# Local Arrhenius parameters of the modified Arrhenius law

## 1. Premises and conventions

**Rate law.** On an interval of absolute temperatures $T>0$ the rate constant obeys

$$k(T)=B\,T^{n}\exp\!\left(-\frac{E_0}{RT}\right),\qquad B>0. \tag{1}$$

$B$, $n$ and $E_0$ do not depend on $T$. The exponent $n$ and the molar energy $E_0$ are real and may have either sign. $R$ is the molar gas constant.

**Units.** For general $n$ the unit of $B$ contains a power of the kelvin. To keep every logarithm free of units, set $T_u=1$ K and $b=B\,T_u^{\,n}$. Then $b$ has the unit of $k$, and (1) reads

$$\ln\frac{k(T)}{b}=n\ln\frac{T}{T_u}-\frac{E_0}{RT}. \tag{2}$$

**Concentration basis.** For a bimolecular step, $k$ multiplies the product of two number densities, so $k$ has the unit volume per time. Section 8 treats the change to partial pressures.

**Local parameters.** The plain Arrhenius law $A\exp(-E/RT)$ has constant $A$ and $E$; in a plot of $\ln k$ against $1/T$ it is a straight line. The local parameters $A(T)$ and $E_a(T)$ are those of the line tangent to (2) at the chosen $T$:

$$E_a(T)=-R\,\frac{d\ln(k/b)}{d(1/T)},\qquad A(T)=k(T)\exp\!\left(\frac{E_a(T)}{RT}\right). \tag{3}$$

The first definition matches the slope, the second the value.

**Two-point parameters.** For $0<T_1<T_2$, the parameters $A_{12}$ and $E_{12}$ are those of the line through the two points of (2) at $T_1$ and $T_2$.

## 2. Local activation energy

Since $d(1/T)=-dT/T^2$, the slope in (3) can be written as a temperature derivative:

$$E_a(T)=RT^2\,\frac{d\ln(k/b)}{dT}.$$

Differentiate (2) term by term:

$$\frac{d\ln(k/b)}{dT}=\frac{n}{T}+\frac{E_0}{RT^2}.$$

Multiplication by $RT^2$ gives

$$\boxed{E_a(T)=E_0+nRT.} \tag{4}$$

Consequences:

- $E_a$ is linear in $T$ with slope $nR$.
- $E_0$ is the limit of the expression (4) for $T\to0$. For $n\neq0$ it differs from the local activation energy at every $T>0$.
- Between $T_1$ and $T_2$ the local activation energy changes by $nR(T_2-T_1)$, whatever the value of $E_0$.

## 3. Local prefactor

Insert (4) into the second definition in (3):

$$A(T)=B\,T^n\exp\!\left(-\frac{E_0}{RT}\right)\exp\!\left(\frac{E_0+nRT}{RT}\right).$$

The terms in $E_0$ cancel. The remaining exponent is $nRT/(RT)=n$, hence

$$\boxed{A(T)=B\,T^n e^{n}=B\,(eT)^n.} \tag{5}$$

The factor $e^n$ belongs to the pair. Combining $E_a(T)$ with the bare factor $BT^n$ would give

$$B\,T^n\exp\!\left(-\frac{E_a(T)}{RT}\right)=e^{-n}\,k(T),$$

which misses the rate constant by the factor $e^{-n}$.

**A second form.** Apply the product rule to $T\ln(k/b)$ and use $d\ln(k/b)/dT=E_a/(RT^2)$:

$$\frac{d}{dT}\!\left[T\ln\frac{k}{b}\right]=\ln\frac{k}{b}+\frac{E_a}{RT}=\ln\frac{A(T)}{b}. \tag{6}$$

The last step is the logarithm of the definition of $A(T)$. Equation (6) is used in Section 6.

## 4. Extrapolation with a local pair

Take the pair at $T$ and hold it constant while the temperature moves to $T'$. The tangent law predicts

$$k_{\tan}(T';T)=B\,(eT)^n\exp\!\left(-\frac{E_0+nRT}{RT'}\right).$$

Divide (1), taken at $T'$, by this prediction. $B$ and $E_0$ cancel:

$$\frac{k(T')}{k_{\tan}(T';T)}=\left[\frac{T'}{T}\exp\!\left(\frac{T}{T'}-1\right)\right]^n. \tag{7}$$

With $u=T/T'$ the right-hand side is $e^{n h(u)}$, where

$$h(u)=u-1-\ln u.$$

Here $h(1)=0$, $h'(u)=1-1/u$ vanishes at $u=1$, and $h''(u)=1/u^2>0$. Therefore $h(u)>0$ for $u\neq1$. For $n>0$ the tangent law underestimates $k$ at every temperature other than $T$; for $n<0$ it overestimates $k$ there.

## 5. Two-point fit: the energy

The fitted line satisfies two conditions:

$$\ln\frac{k(T_i)}{b}=\ln\frac{A_{12}}{b}-\frac{E_{12}}{RT_i},\qquad i=1,2. \tag{8}$$

Subtract the condition at $T_1$ from that at $T_2$. The prefactor drops out:

$$\ln\frac{k(T_2)}{k(T_1)}=\frac{E_{12}}{R}\left(\frac1{T_1}-\frac1{T_2}\right)=\frac{E_{12}}{R}\,\frac{T_2-T_1}{T_1T_2}.$$

The law (2) gives for the same left-hand side

$$\ln\frac{k(T_2)}{k(T_1)}=n\ln\frac{T_2}{T_1}+\frac{E_0}{R}\,\frac{T_2-T_1}{T_1T_2}.$$

Equate the two right-hand sides and multiply by $RT_1T_2/(T_2-T_1)$, which is finite because $T_1\neq T_2$:

$$\boxed{E_{12}=E_0+nR\,T^*,\qquad T^*=\frac{T_1T_2\ln(T_2/T_1)}{T_2-T_1}.} \tag{9}$$

Comparison with (4) shows that $E_{12}=E_a(T^*)$: the two-point energy is the local activation energy at the temperature $T^*$.

## 6. Two-point fit: the prefactor

Multiply each condition in (8) by its $T_i$:

$$T_i\ln\frac{k(T_i)}{b}=T_i\ln\frac{A_{12}}{b}-\frac{E_{12}}{R}.$$

Now the energy term is the same in both conditions and drops out of the difference:

$$\ln\frac{A_{12}}{b}=\frac{T_2\ln[k(T_2)/b]-T_1\ln[k(T_1)/b]}{T_2-T_1}.$$

From (2), $T\ln(k/b)=nT\ln(T/T_u)-E_0/R$. The constant $E_0/R$ cancels as well, so

$$\ln\frac{A_{12}}{b}=n\,\frac{T_2\ln(T_2/T_u)-T_1\ln(T_1/T_u)}{T_2-T_1}. \tag{10}$$

**Both parameters are averages.** Put $x=1/T$ and $x_i=1/T_i$, so that $x_1>x_2$. Integrating the definition of $E_a$ over $x$ gives

$$E_{12}=\frac1{x_1-x_2}\int_{x_2}^{x_1}E_a\,dx. \tag{11}$$

As a check, insert $E_a=E_0+nR/x$. The integral is $E_0(x_1-x_2)+nR\ln(x_1/x_2)$. With $x_1/x_2=T_2/T_1$ and $x_1-x_2=(T_2-T_1)/(T_1T_2)$ this returns (9).

Integrating (6) over $T$ gives

$$\ln\frac{A_{12}}{b}=\frac1{T_2-T_1}\int_{T_1}^{T_2}\ln\frac{A(T)}{b}\,dT. \tag{12}$$

The energy is thus averaged uniformly in $1/T$, the logarithm of the prefactor uniformly in $T$.

## 7. Where $T^*$ lies, and the error of the fit

**Symmetric variables.** Let $g=\sqrt{T_1T_2}$ and $s=\tfrac12\ln(T_2/T_1)>0$. Then $T_1=ge^{-s}$, $T_2=ge^{s}$ and $T_2-T_1=2g\sinh s$. Equation (9) becomes

$$T^*=\frac{g^2\cdot2s}{2g\sinh s}=g\,\frac{s}{\sinh s}. \tag{13}$$

**Bounds.** For $s>0$:

- $\sinh s>s$, because both sides vanish at $s=0$ and the derivative $\cosh s$ exceeds 1.
- $\tanh s<s$, because both sides vanish at $s=0$ and the derivative $1/\cosh^2s$ is below 1.

The first inequality gives $T^*<g$. The second gives $s/\sinh s>1/\cosh s$. Since $T_1+T_2=2g\cosh s$, the quantity $g/\cosh s$ is the harmonic mean of the two temperatures. Hence

$$\frac{2T_1T_2}{T_1+T_2}<T^*<\sqrt{T_1T_2}. \tag{14}$$

The harmonic mean exceeds $T_1$ and the geometric mean is below $T_2$, so $T^*$ lies inside the interval. It also lies below the arithmetic mean, because $(\sqrt{T_2}-\sqrt{T_1})^2>0$. For $n>0$ the two-point energy is therefore smaller than the arithmetic mean of $E_a(T_1)$ and $E_a(T_2)$.

**Limit of close temperatures.** For $s\to0$ at fixed $g$, $s/\sinh s\to1$ and $T^*\to g$. Both temperatures tend to $g$ as well, so $E_{12}\to E_a(g)$. By (12), $A_{12}\to A(g)$. The two-point parameters pass into the local ones.

**Error between the fitted points.** Let $k_{12}(T)=A_{12}\exp(-E_{12}/RT)$. With $x=1/T$ and $E_{12}-E_0=nRT^*$,

$$\ln\frac{k_{12}}{k}=\ln\frac{A_{12}}{b}+n\ln(xT_u)-nT^*x. \tag{15}$$

The second derivative with respect to $x$ is $-n/x^2$. For $n>0$ the function is strictly concave and vanishes at $x_1$ and $x_2$. It is therefore positive between them and negative outside: the fit overestimates $k$ inside the interval and underestimates it outside.

The first derivative, $n/x-nT^*$, vanishes at $x=1/T^*$. The largest overestimate thus occurs at $T=T^*$, where the slopes of fit and law agree. To evaluate it, write (10) in symmetric variables:

$$\frac{T_2\ln(T_2/T_u)-T_1\ln(T_1/T_u)}{T_2-T_1}=\ln\frac{g}{T_u}+s\,\frac{T_2+T_1}{T_2-T_1}=\ln\frac{g}{T_u}+s\coth s.$$

Insert this and (13) into (15) at $x=1/T^*$. The terms in $\ln(g/T_u)$ cancel:

$$\frac{k_{12}(T^*)}{k(T^*)}=\left[\frac{\sinh s}{s}\,\exp(s\coth s-1)\right]^n. \tag{16}$$

The largest error depends on $n$ and on the ratio $T_2/T_1$; $B$ and $E_0$ do not enter.

## 8. Change to partial pressures

For ideal gases the number density of a species with partial pressure $p$ is $p/(k_BT)$, where $k_B$ is the Boltzmann constant. A bimolecular rate per volume $k\,c_1c_2$ then equals $k_p\,p_1p_2$ with

$$k_p(T)=\frac{k(T)}{(k_BT)^2}.$$

This is again a modified Arrhenius law, with $n$ replaced by $n-2$ and $B$ by $B/k_B^2$. Equation (4) gives

$$E_a^{(p)}(T)=E_0+(n-2)RT=E_a(T)-2RT. \tag{17}$$

A local activation energy is therefore complete when both its temperature and the basis of its rate constant are stated.

## 9. Illustration: OH + CH$_4$ at 300 K and 1500 K

**Model system.** In the process gas of a model oxidation furnace, hydroxyl radicals take hydrogen from methane:

$$\mathrm{OH+CH_4\to H_2O+CH_3}.$$

The rate constant is taken to obey (1) from $T_1=$ 300 K to $T_2=$ 1500 K. Its parameters are assumed: $n=$ 2, $E_0=$ 10 kJ/mol and $b=$ 4 × 10⁻¹⁸ cm³/s. The results below belong to this model.

**Local parameters.** Equations (1), (4) and (5) give

| $T$ (K) | $k$ (cm³/s) | $E_a$ (kJ/mol) | $A$ (cm³/s) |
|---|---|---|---|
| 300 | 6.53 × 10⁻¹⁵ | 15.0 | 2.66 × 10⁻¹² |
| 1500 | 4.04 × 10⁻¹² | 34.9 | 6.65 × 10⁻¹¹ |

The local activation energy rises by $nR(T_2-T_1)=$ 20.0 kJ/mol. The local prefactor grows by the factor $(T_2/T_1)^n=$ 25.0.

**Two-point fit.** Equation (9) gives $T^*=$ 604 K, between the harmonic mean 500 K and the geometric mean 671 K. The fitted parameters are

- $E_{12}=$ 20.0 kJ/mol,
- $A_{12}=$ 2.01 × 10⁻¹¹ cm³/s.

The arithmetic mean of the two local energies is 25.0 kJ/mol, larger than $E_{12}$ as derived in Section 7.

**Error inside the interval.** Here $s=$ 0.805. By (16) the fit overestimates $k$ at $T^*$ by the factor 1.87, its largest overestimate between the two temperatures.

**Error of extrapolation.** Equation (7) gives the ratio of the model's rate constant to the tangent prediction:

- pair from 300 K used at 1500 K: $k/k_{\tan}=$ 5.05;
- pair from 1500 K used at 300 K: $k/k_{\tan}=$ 119.

Both ratios exceed 1, as required for $n>0$. The second is the larger: in this model, carrying the hot pair down to the cold temperature costs more accuracy than carrying the cold pair up.

The two-point fit and the tangent laws from 300 K and 1500 K are compared with the modified Arrhenius law in the figure, which shows each predicted rate constant divided by $k(T)$ for fixed $n=$ 2. The fit is exact at both ends of the interval and lies above $k$ between them, most of all at $T^*$. Each tangent law falls below $k$ away from its own temperature, and the one from 1500 K falls much further.

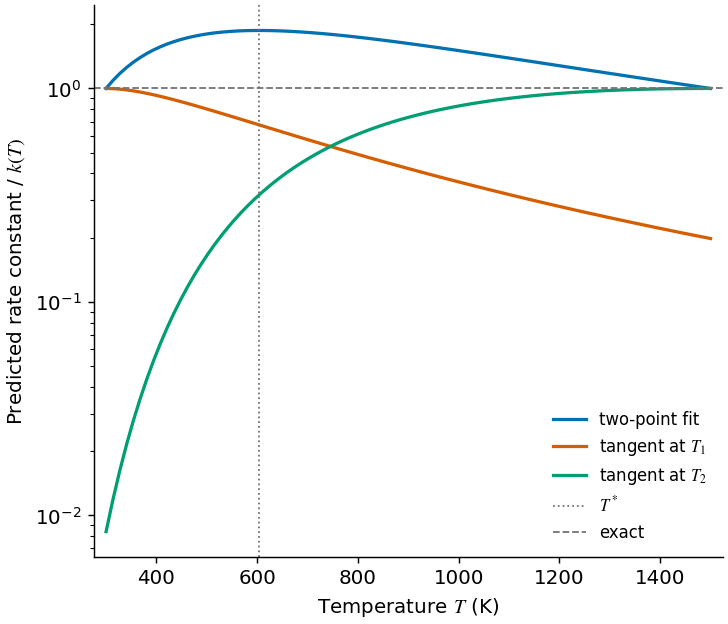

